Two eigenstates can be computed by DMRG in separate bases, with the second state kept orthogonal to the first, or in shared block bases, with only one centre tensor specific to each state. Joining two separate bases of dimension $m$ gives a shared basis of at most $2m$. At global minima, sharing therefore needs at most twice the bond dimension for equal pair error; the grey diamonds in Fig. 1 mark this limit.

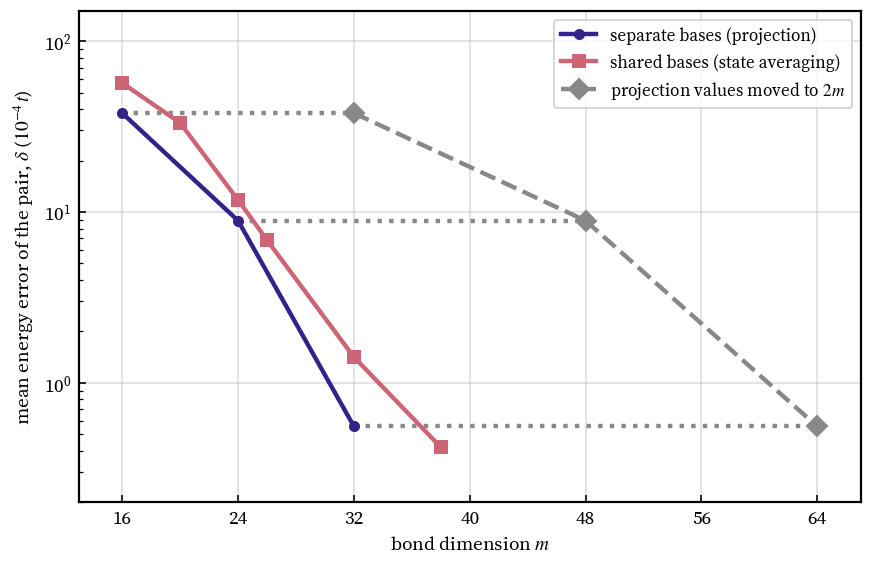

**Figure 1.** Mean energy error $\delta$ of the two lowest $S_z=0$ states of an open, half-filled eight-site Hubbard chain ($U=4t$), relative to exact diagonalisation. Dotted lines carry each projection error from $m$ to $2m$. Shared dimensions were scanned upwards in steps of 2; unsuccessful intermediate trials are omitted.

Along each dotted line, the first salmon square below it gives the matching shared dimension. On the lowest line, sharing multiplies the error by about 2.5 at $m=32$, but the steep salmon curve recovers this loss far short of the diamond. Cubing the ratio of matched dimensions gives 1.7 times the leading $m^3$ contraction work, against eightfold at the limit. These are sweep results, not established minima, and three matches on one short chain fix no scaling law.